# Velocity encoding by gradient moments and the propagator of pipe flow

A magnetic field gradient makes the precession rate of a nuclear spin depend on its position. The phase that a moving spin accumulates is therefore a weighted record of its path, and the gradient waveform sets the weights. With a suitable waveform the phase is proportional to velocity, and the signal of a flowing liquid becomes the Fourier transform of its velocity distribution.

## 1. Premises and conventions

Divide the liquid into spin packets, small volumes that each carry a magnetic moment $\boldsymbol\mu$. The main field $B_0$ points along $z$, and the gradient acts along $x$. The derivation rests on four premises.

1. **Spins.** Each packet obeys the Bloch equations with gyromagnetic ratio $\gamma>0$ and a transverse relaxation time $T_2$ common to all packets. It follows the flow along a smooth path $x(t)$ and does not diffuse.
2. **Field.** The field is taken to be longitudinal, with $B_z=B_0+b+G_{\rm lab}(t)\,x$. Here $b$ is a constant, uniform offset and $G_{\rm lab}(t)$ is the applied gradient.
3. **Radio-frequency pulses.** The pulses are instantaneous and uniform. A $\pi/2$ pulse at $t=-\tau$ creates transverse magnetization, a $\pi$ pulse at $t=0$ refocuses it, and the echo is read at $t=\tau$.
4. **Detection.** A fixed set of packets is observed. They start with equal magnetization per unit volume and are received with equal sensitivity.

The transverse moment is written as the complex number $m=\mu_x-i\mu_y$. Choosing $\mu_x+i\mu_y$ instead would replace every signal below by its complex conjugate. We use $\operatorname{sinc}y=(\sin y)/y$, with $\operatorname{sinc}0=1$.

## 2. The phase of a moving packet

The transverse Bloch equations in a field along $z$ are

$$\dot\mu_x=\gamma B_z\mu_y-\frac{\mu_x}{T_2},\qquad \dot\mu_y=-\gamma B_z\mu_x-\frac{\mu_y}{T_2}.$$

Subtracting $i$ times the second equation from the first gives

$$\dot m=\left(i\gamma B_z-\frac1{T_2}\right)m .$$

Relaxation thus changes the magnitude of $m$, while the field advances its phase at the rate $\gamma B_z$. In the frame that rotates with the precession caused by $B_0$, the remaining rate is $\gamma[b+G_{\rm lab}(t)x(t)]$.

Let the $\pi/2$ pulse place $m$ on the real axis of this frame. Just before the refocusing pulse the phase is

$$\phi_-=\gamma\int_{-\tau}^{0}[b+G_{\rm lab}(t)x(t)]\,dt .$$

A rotation by $\pi$ about the real axis reverses the imaginary part of $m$, so it turns $\phi_-$ into $-\phi_-$. Precession then continues, and the phase at the echo is

$$\phi=-\phi_-+\gamma\int_0^{\tau}[b+G_{\rm lab}(t)x(t)]\,dt .$$

The offset contributes $-\gamma b\tau+\gamma b\tau=0$. To combine the gradient terms, define the **effective gradient** $g(t)$ as $-G_{\rm lab}(t)$ before the refocusing pulse and $+G_{\rm lab}(t)$ after it. Then

$$\phi=\gamma\int_{-\tau}^{\tau}g(t)\,x(t)\,dt. \tag{1}$$

## 3. Gradient moments

Expand the path about $t=0$, where the packet has position $x_0$, velocity $v$ and acceleration $a$ along $x$:

$$x(t)=x_0+vt+\tfrac12at^2+\rho(t).$$

If $j$ is an upper bound on $\lvert d^3x/dt^3\rvert$ during the sequence, Taylor's theorem bounds the remainder by $\lvert\rho(t)\rvert\le j\lvert t\rvert^3/6$. The numbers $x_0$, $v$ and $a$ do not depend on time and can be taken outside the integral in Eq. (1). What remains inside are the **gradient moments**

$$M_n=\int_{-\tau}^{\tau}g(t)\,t^n\,dt,$$

and the phase becomes

$$\phi=\gamma\left(M_0x_0+M_1v+\tfrac12M_2a\right)+\gamma\int_{-\tau}^{\tau}g(t)\rho(t)\,dt. \tag{2}$$

Equation (2) separates the instrument from the flow. The moments belong to the waveform and can be chosen, whereas $x_0$, $v$ and $a$ belong to the packet. The zeroth moment encodes position, the first velocity and the second acceleration. A waveform with $M_0=0$ gives the same phase to packets that move alike from different starting points.

Moments depend on the time origin. Replacing $t$ by $t-t_0$ in their definition and multiplying out gives the moments about $t_0$:

$$M_1'=M_1-t_0M_0,\qquad M_2'=M_2-2t_0M_1+t_0^2M_0 .$$

When $M_0=0$, the first moment is the same for every origin. If also $M_1\ne0$, the second moment vanishes for the single choice $t_0=M_2/(2M_1)$. At that instant the acceleration term drops out, so it is the instant to which the measured velocity refers.

## 4. The pulse pair

Apply two rectangular gradient pulses of amplitude $G$ and duration $\delta$, centered at $t=-\Delta/2$ and $t=+\Delta/2$. We require $\delta\le\Delta$ and $(\Delta+\delta)/2\le\tau$, so that one pulse lies on each side of the refocusing pulse and both lie inside the sequence. The effective gradient is $-G$ during the first pulse and $+G$ during the second.

This $g(t)$ is an odd function of time, so all even moments vanish, including $M_0$ and $M_2$. For odd $n$ the two pulses contribute equally:

$$M_n=2G\int_{(\Delta-\delta)/2}^{(\Delta+\delta)/2}t^n\,dt=\frac{G\left[(\Delta+\delta)^{n+1}-(\Delta-\delta)^{n+1}\right]}{2^{n}(n+1)} .$$

For $n=1$ the bracket equals $4\Delta\delta$, and for $n=3$ it equals $8\Delta\delta(\Delta^2+\delta^2)$. Hence

$$M_1=G\delta\Delta,\qquad M_3=\tfrac14G\delta\Delta\,(\Delta^2+\delta^2).$$

For a packet with constant velocity or constant acceleration, $\rho=0$ and Eq. (2) reduces to

$$\phi=\gamma G\delta\Delta\,v=\kappa v,\qquad \kappa\equiv\gamma G\delta\Delta. \tag{3}$$

The encoding strength $\kappa$ is the phase per unit velocity, and $v$ is the velocity midway between the pulses. Equation (3) holds for any $\delta\le\Delta$, since no step required short pulses.

For a general path, the remainder in Eq. (2) is at most $\gamma(j/6)\int\lvert g\rvert\,\lvert t\rvert^3dt$ in magnitude. The product $g(t)t^3$ does not change sign, so this integral equals $\lvert M_3\rvert$, and

$$\lvert\phi-\kappa v\rvert\le\lvert\kappa\rvert\,j\,\frac{\Delta^2+\delta^2}{24}. \tag{4}$$

## 5. From phases to the propagator

The receiver adds the moments of all observed packets. Each has decayed by the same factor $e^{-2\tau/T_2}$, which cancels when the echo is divided by the echo recorded with $G=0$. By premise 4, the normalized echo is the volume average $E=\langle e^{i\phi}\rangle$.

Let $f(v)\,dv$ be the fraction of the observed volume with velocity between $v$ and $v+dv$. Where Eq. (3) holds,

$$E(\kappa)=\int f(v)\,e^{i\kappa v}\,dv. \tag{5}$$

Stepping $G$ therefore samples the Fourier transform of the velocity distribution. Because $f$ is real, $E(-\kappa)$ is the complex conjugate of $E(\kappa)$. For a piecewise smooth $f$, the Fourier inversion theorem gives, at points of continuity and with symmetric limits,

$$f(v)=\frac1{2\pi}\int_{-\infty}^{\infty}E(\kappa)\,e^{-i\kappa v}\,d\kappa .$$

If $\kappa$ is sampled at integer multiples of a step $\kappa_s$, the velocities $v$ and $v+2\pi/\kappa_s$ produce identical data. A known velocity interval narrower than $2\pi/\kappa_s$ is free of this aliasing.

The **average propagator** $\bar P(X,\Delta)$ is the probability density for a displacement $X$ along the gradient during the time $\Delta$. When each packet keeps its velocity, $X=v\Delta$. Equating the probabilities $\bar P\,dX$ and $f\,dv$ gives

$$\bar P(X,\Delta)=\frac1\Delta f\!\left(\frac X\Delta\right),\qquad E=\int\bar P(X,\Delta)\,e^{iqX}\,dX, \tag{6}$$

where $q=\gamma G\delta=\kappa/\Delta$ is an angular wave number, measured in radians per unit length.

For bounded velocities, the exponential in Eq. (5) can be expanded term by term to give $E=1+i\kappa\langle v\rangle-\kappa^2\langle v^2\rangle/2+O(\kappa^3)$. Taking the logarithm,

$$\ln E=i\kappa\langle v\rangle-\tfrac12\kappa^2\sigma_v^2+O(\kappa^3),\qquad\sigma_v^2=\langle v^2\rangle-\langle v\rangle^2 .$$

The initial slope of the phase measures the mean velocity, and the initial fall of the magnitude measures the variance.

## 6. Laminar flow in a pipe

### Velocity profile

Consider a straight circular pipe of radius $R$ along $x$. Assume an incompressible Newtonian liquid of viscosity $\eta$ in steady, fully developed, axisymmetric laminar flow, with no slip at the wall. The pressure falls by $\Pi>0$ per unit length, with any hydrostatic part removed.

The velocity then points along $x$ and depends on the distance $r$ from the axis. Each packet stays at its radius and keeps its velocity, so Eqs. (3), (5) and (6) apply. With no acceleration, the axial Navier–Stokes equation is a balance of viscous and pressure forces:

$$\frac{\eta}{r}\frac{d}{dr}\left(r\frac{dv}{dr}\right)=-\Pi .$$

One integration gives $r\,dv/dr=-\Pi r^2/(2\eta)+C$. A nonzero $C$ would make $v$ diverge logarithmically on the axis, so $C=0$. A second integration with $v(R)=0$ yields the Poiseuille profile

$$v(r)=v_{\max}\left(1-\frac{r^2}{R^2}\right),\qquad v_{\max}=\frac{\Pi R^2}{4\eta}. \tag{7}$$

### Velocity distribution

Let the observed packets fill the whole cross section over some length of pipe. By Eq. (7), those slower than a chosen value $v$ lie outside the radius $r_v$ given by $r_v^2=R^2(1-v/v_{\max})$. Their share of the volume is

$$\frac{\pi R^2-\pi r_v^2}{\pi R^2}=\frac{v}{v_{\max}} .$$

This is the cumulative distribution, and its derivative is $f$. With Eq. (6),

$$f(v)=\frac1{v_{\max}}\quad(0\le v\le v_{\max}),\qquad \bar P(X,\Delta)=\frac1{v_{\max}\Delta}\quad(0\le X\le v_{\max}\Delta), \tag{8}$$

and both vanish outside these intervals. The propagator is flat because velocity and enclosed area are both linear in $r^2$: equal steps in velocity correspond to rings of equal area.

Integrating $v$ and $v^2$ over this distribution gives $\langle v\rangle=v_{\max}/2$ and $\langle v^2\rangle=v_{\max}^2/3$, so $\sigma_v^2=v_{\max}^2/12$. The volume flow rate is $Q=\pi R^2v_{\max}/2$.

### Echo signal

Take $G>0$ from here on, and let $\phi_m=\gamma G\delta\Delta\,v_{\max}$ be the phase of the fastest packet. Inserting Eq. (8) into Eq. (5) gives the pipe signal

$$E_P=\frac1{v_{\max}}\int_0^{v_{\max}}e^{i\kappa v}\,dv=\frac{e^{i\phi_m}-1}{i\phi_m} .$$

Factor $e^{i\phi_m/2}$ out of the numerator and use $e^{iy}-e^{-iy}=2i\sin y$:

$$\boxed{E_P=e^{i\phi_m/2}\,\frac{\sin(\phi_m/2)}{\phi_m/2},\qquad\phi_m=\gamma G\delta\Delta\,v_{\max}} \tag{9}$$

For $0<\phi_m<2\pi$ the real factor is positive, so the phase of the echo is $\phi_m/2=\kappa\langle v\rangle$. In this range one normalized echo determines the flow rate:

$$Q=\pi R^2\,\frac{\arg E_P}{\kappa}. \tag{10}$$

The signal vanishes at $\phi_m=2\pi n$ for $n=1,2,\dots$, where the packet phases cover the circle uniformly $n$ times. At each zero the real factor changes sign, and the phase of the echo jumps by $\pi$. The first zero occurs at the gradient

$$G_0=\frac{2\pi}{\gamma\delta\Delta\,v_{\max}}, \tag{11}$$

which provides a measurement of $v_{\max}$ from the magnitude alone.

## 7. The gap of a Couette cell

### Velocity profile

A cylindrical Couette cell holds the liquid between two coaxial cylinders, here taken as infinitely long with their axis along $z$. The inner one, of radius $R_1$, turns at angular velocity $\Omega$ and has surface speed $U=\Omega R_1$. The outer one, of radius $R_2$, is at rest.

Assume the same Newtonian liquid with no slip, now in steady, axisymmetric, purely azimuthal flow with speed $u(r)$, where $r$ is the distance from the cell axis. The acceleration is radial and is supplied by the radial pressure gradient. The azimuthal Navier–Stokes equation is then

$$\frac{d}{dr}\left[\frac1r\frac{d(ru)}{dr}\right]=0 .$$

Two integrations give $u=Ar+B/r$. The conditions $u(R_1)=U$ and $u(R_2)=0$ fix the constants:

$$u(r)=U\,\frac{R_1}{r}\,\frac{R_2^2-r^2}{R_2^2-R_1^2}. \tag{12}$$

Both $u$ and the angular velocity $\omega=u/r$ decrease outward, so $u\le U$ and $\omega\le\Omega$.

### Phase on a circular path

A packet follows $x(t)=r\sin(\theta+\omega t)$. The angle $\theta$ gives its position at $t=0$, measured in the direction of rotation from the half-plane $x=0$ on which the liquid moves toward $+x$. Write the path as $r\sin\theta\cos\omega t+r\cos\theta\sin\omega t$. The first term is even in time and drops out of Eq. (1), because $g$ is odd. The second gives

$$\phi=\frac{2\gamma Gr\cos\theta}{\omega}\left[\cos\frac{\omega(\Delta-\delta)}2-\cos\frac{\omega(\Delta+\delta)}2\right].$$

The bracket equals $2\sin(\omega\Delta/2)\sin(\omega\delta/2)$. With $u=\omega r$,

$$\phi=\kappa u\cos\theta\;\operatorname{sinc}\frac{\omega\Delta}2\;\operatorname{sinc}\frac{\omega\delta}2. \tag{13}$$

This is Eq. (3) for the velocity component $u\cos\theta$, multiplied by two factors that account for the curvature of the path.

Packets at $\theta$ and $\theta+\pi$ have opposite phases, so the signal from the whole annulus is real. To retain the phase of the flow, assume that the observed packets are those that lie, at $t=0$, in a thin slab of constant thickness around the half-plane $\theta=0$. In the limit of vanishing thickness, $\cos\theta=1$ and equal intervals of $r$ hold equal volumes. With the gap coordinate $s=(r-R_1)/(R_2-R_1)$, the Couette signal is

$$E_C=\int_0^1e^{i\phi(s)}\,ds. \tag{14}$$

Averaging Eq. (12) with the same weight gives the mean speed in the slab:

$$\langle u\rangle=\frac{UR_1}{R_2-R_1}\left[\frac{R_2^2\ln(R_2/R_1)}{R_2^2-R_1^2}-\frac12\right]. \tag{15}$$

### Relation to the pipe signal

Define the relative gap width $\epsilon=(R_2-R_1)/R_1$. Substituting $r=R_1(1+\epsilon s)$ into Eq. (12) gives

$$\frac uU=\frac{(1-s)(2+\epsilon+\epsilon s)}{(2+\epsilon)(1+\epsilon s)}=(1-s)-\frac{\epsilon(1+\epsilon)}{2+\epsilon}\,\frac{s(1-s)}{1+\epsilon s}. \tag{16}$$

As $\epsilon\to0$ the profile becomes linear, and a linear profile sampled uniformly has a flat velocity distribution on $0\le u\le U$. With $\phi_m=\kappa U$, the integral of $e^{i\phi_m(1-s)}$ over the gap is Eq. (9) again.

The phase at finite $\epsilon$ differs from $\phi_m(1-s)$ for two reasons. The first is the last term of Eq. (16), which we bound by using $1+\epsilon s\ge1$. The second is the curvature of the path, which Eq. (4) bounds with $j=\Omega^2U$, since $\lvert d^3x/dt^3\rvert\le\omega^2u$.

Two unit phasors differ by no more than the difference of their phases. Integrating the two bounds over the gap, with $\int_0^1s(1-s)\,ds=1/6$, therefore gives

$$\lvert E_C-E_P\rvert\le\phi_m\left[\frac{\epsilon(1+\epsilon)}{6(2+\epsilon)}+\frac{\Omega^2(\Delta^2+\delta^2)}{24}\right]. \tag{17}$$

At fixed $\phi_m$, the slab signal tends to the Poiseuille signal as the relative gap width and the rotation angle $\Omega\Delta$ both tend to zero.

## 8. Numerical illustration: a Couette cell and its supply line

A model liquid stands in for glycerol in a Couette cell that is filled from a dispense line. It has an assumed viscosity of 1 Pa s and one kind of nuclear spin, with an assumed gyromagnetic ratio of 2.7 × 10⁸ rad s⁻¹ T⁻¹. All results below belong to this model. The line and the cell are measured separately, each under the premises above, with pulses of duration $\delta=$ 2 ms and separation $\Delta=$ 20 ms.

**The line.** The radius is 2 mm and the pressure gradient is 10 kPa/m. Equation (7) gives $v_{\max}=$ 10 mm/s, and the flow rate is 62.8 mm³/s. By Eq. (8), the propagator is flat from zero to 0.200 mm, with a height of 5 mm⁻¹. Equation (11) places the first zero of the echo at $G_0=$ 58.2 mT/m.

**The cell.** The radii are 10 mm and 11 mm, so $\epsilon=$ 0.10. The inner cylinder turns at $\Omega=$ 1 rad/s, chosen to make $U=v_{\max}$. A given gradient then produces the same $\phi_m$ in the line and in the cell.

In the bracket of Eq. (17), the gap term is 0.00873 and the path-curvature term is 1.68 × 10⁻⁵, so the gap term is the larger. The table compares Eq. (9) with a numerical integration of Eq. (14), using the phase of Eq. (13).

| $\phi_m$ | $G$ (mT/m) | $\lvert E_P\rvert$ | $\lvert E_C\rvert$ | $\lvert E_C-E_P\rvert$ | Bound, Eq. (17) |
|---|---|---|---|---|---|
| $\pi/2$ | 14.5 | 0.900 | 0.900 | 0.0123 | 0.0137 |
| $\pi$ | 29.1 | 0.637 | 0.637 | 0.0202 | 0.0275 |
| $3\pi/2$ | 43.6 | 0.300 | 0.301 | 0.0213 | 0.0412 |
| $2\pi$ | 58.2 | 0 | 0.016 | 0.0159 | 0.0550 |
| $3\pi$ | 87.3 | 0.212 | 0.212 | 0.0023 | 0.0824 |

Every difference lies below its bound. At $G_0$ the echo from the line vanishes, while the slab in the cell retains a magnitude of 0.016.

The two echo magnitudes fall through nearly the same lobes as $\phi_m$ grows, but at $\phi_m=2\pi$ and $4\pi$ only the echo from the line reaches zero. The figure follows Eqs. (9) and (14) as the gradient is raised, with $\epsilon=$ 0.10, $\Omega=$ 1 rad/s, $\delta=$ 2 ms and $\Delta=$ 20 ms held fixed. The difference $\lvert E_C-E_P\rvert$ starts out close to the bound of Eq. (17) and then stays small, while the bound keeps rising in proportion to $\phi_m$.

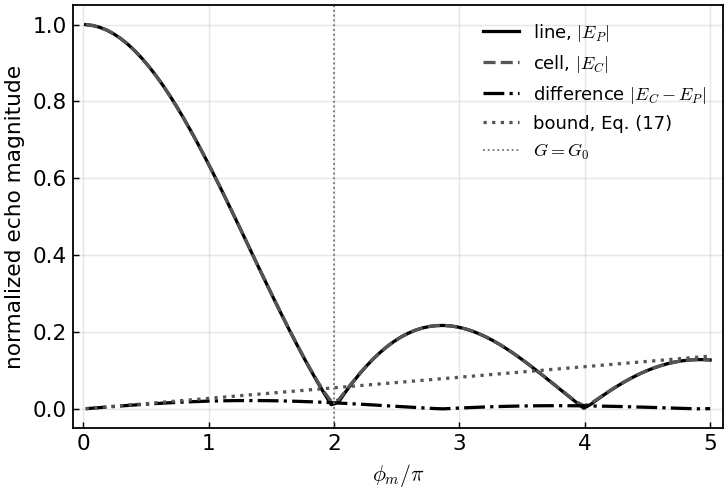

**Reading a velocity.** At $G=$ 29.1 mT/m the encoding strength is $\kappa=$ 0.314 rad s/mm. The echo from the line has the phase $\pi/2$. Dividing by $\kappa$ gives the mean velocity, 5 mm/s, and Eq. (10) returns the flow rate of 62.8 mm³/s.

The echo from the cell has the phase 1.54 rad, which corresponds to 4.90 mm/s. The mean speed in the slab, from Eq. (15), is 4.92 mm/s. It lies below $U/2$ because the profile of Eq. (16) lies below the straight line $U(1-s)$ everywhere inside the gap.